# Solution key: LTE at an EUV transition

**Problem.** A plasma with $k_BT$ = 25 eV and electron density $n_e$ = 10¹⁸ cm⁻³ emits an O⁵⁺ line at $\lambda$ = 17.3 nm and a visible line at $\lambda_v$ = 500 nm. Are the lower and upper levels $l,u$ of the EUV line in local thermodynamic equilibrium (LTE)? Find $y=(n_u/g_u)/(n_l/g_l)$, where $n_{l,u}$ are populations and $g_{l,u}$ statistical weights.

**Model.** The levels form a closed pair in steady state, coupled by nonrelativistic Maxwellian electrons and spontaneous electric-dipole decay, without absorption or stimulated emission. The Gaunt factor is an assumed constant, $\bar g$ = 0.2. LTE is accepted when collisional de-excitation is at least ten times faster than spontaneous decay.

## Wrong attempt

1. McWhirter's criterion, derived below, is $n_e\ge n_M=C\,(T/\mathrm K)^{1/2}(\Delta E/\mathrm{eV})^3$, with $C$ = 1.27 × 10¹² cm⁻³.
2. Insert the visible gap, $\Delta E=hc/\lambda_v$ = 2.48 eV.
3. Then $n_M$ = 1.05 × 10¹⁶ cm⁻³, which $n_e$ exceeds.
4. **Wrong answer:** the EUV levels are in LTE, and $y=e^{-hc/\lambda k_BT}$ = 0.0569.

## Symptom

Let $q_{lu}$ and $q_{ul}$ be the excitation and de-excitation rate coefficients, and $A$ the spontaneous decay rate. Boltzmann populations obey $n_lq_{lu}=n_uq_{ul}$, so the number of photons emitted per excitation would be

$$\frac{n_uA}{n_en_lq_{lu}}=\frac{A}{n_eq_{ul}}.$$

The rates below make this 25.2 for the EUV line. Each photon requires one excitation, so a steady state cannot give more than one.

## Faulty line

Line 2 uses the gap of another transition. The gap must belong to the levels being tested: $\Delta E=hc/\lambda$ = 71.7 eV.

## Mended derivation

With absorption oscillator strength $f$, fine-structure constant $\alpha$ and electron mass $m$, take the Van Regemorter cross-section at electron energy $E\ge\Delta E$:

$$\sigma=\frac{2\pi^2}{\sqrt3}\,\frac{(\alpha\hbar c)^2f\bar g}{E\,\Delta E}.$$

Its Maxwellian average is

$$q_{lu}=\sqrt{\frac{8}{\pi m(k_BT)^3}}\int_{\Delta E}^\infty\sigma E\,e^{-E/k_BT}\,dE.$$

Detailed balance, $q_{ul}=(g_l/g_u)\,e^{\Delta E/k_BT}q_{lu}$, removes the exponential:

$$q_{ul}=\frac{g_l}{g_u}\,\frac{2\pi^2}{\sqrt3}\,\frac{(\alpha\hbar c)^2f\bar g}{\Delta E}\sqrt{\frac{8}{\pi mk_BT}}.$$

The dipole decay rate is

$$A=\frac{g_l}{g_u}\,\frac{2\alpha f\,\Delta E^2}{\hbar mc^2}.$$

The oscillator strength and the weights cancel in the ratio:

$$\rho\equiv\frac{n_eq_{ul}}{A}=n_e\,\alpha\bar g\left(\frac{\hbar c}{\Delta E}\right)^3\sqrt{\frac{8\pi^3mc^2}{3k_BT}}.$$

Requiring $\rho\ge10$ gives

$$\boxed{n_e\ge n_M=\frac{10}{\alpha\bar g}\left(\frac{\Delta E}{\hbar c}\right)^3\sqrt{\frac{3k_BT}{8\pi^3mc^2}}}$$

This is line 1, with $C\propto1/\bar g$. At equal $\bar g$, the largest gap among the transitions tested sets the required density.

The steady-state balance $n_en_lq_{lu}=n_u(n_eq_{ul}+A)$ yields

$$y=\frac{\rho}{1+\rho}\,e^{-\Delta E/k_BT},$$

which is $10/11$ of the Boltzmann value at $n_e=n_M$.

How dense must the plasma be for each pair of levels to reach LTE? The plot shows $\rho$ against $n_e$ for both gaps at $k_BT$ = 25 eV and $\bar g$ = 0.2: the visible gap reaches $\rho=10$ at 1.05 × 10¹⁶ cm⁻³, the EUV gap only at 2.52 × 10²⁰ cm⁻³. The given density lies between these thresholds, so the visible transition passes the test while the EUV transition fails it.

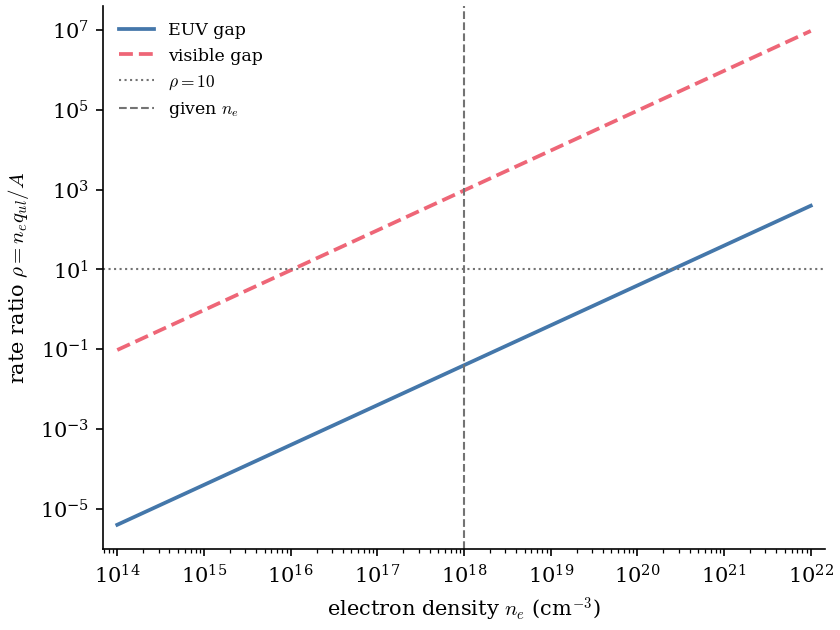

## Size of the error

| Model quantity | Wrong attempt | Mended |
|---|---|---|
| Gap tested (eV) | 2.48 | 71.7 |
| $n_M$ (cm⁻³) | 1.05 × 10¹⁶ | 2.52 × 10²⁰ |
| $\rho$ | 956 | 0.0396 |
| $y$ | 0.0569 | 0.00217 |

The slip lowers the threshold by the factor $(\lambda_v/\lambda)^3$ = 2.41 × 10⁴. The plasma falls short of the correct threshold by a factor of 252, so **the model's EUV levels are not in LTE**. The wrong answer overestimates $y$, and with it the line emission per ion in the lower level, by the factor $1+1/\rho$ = 26.2.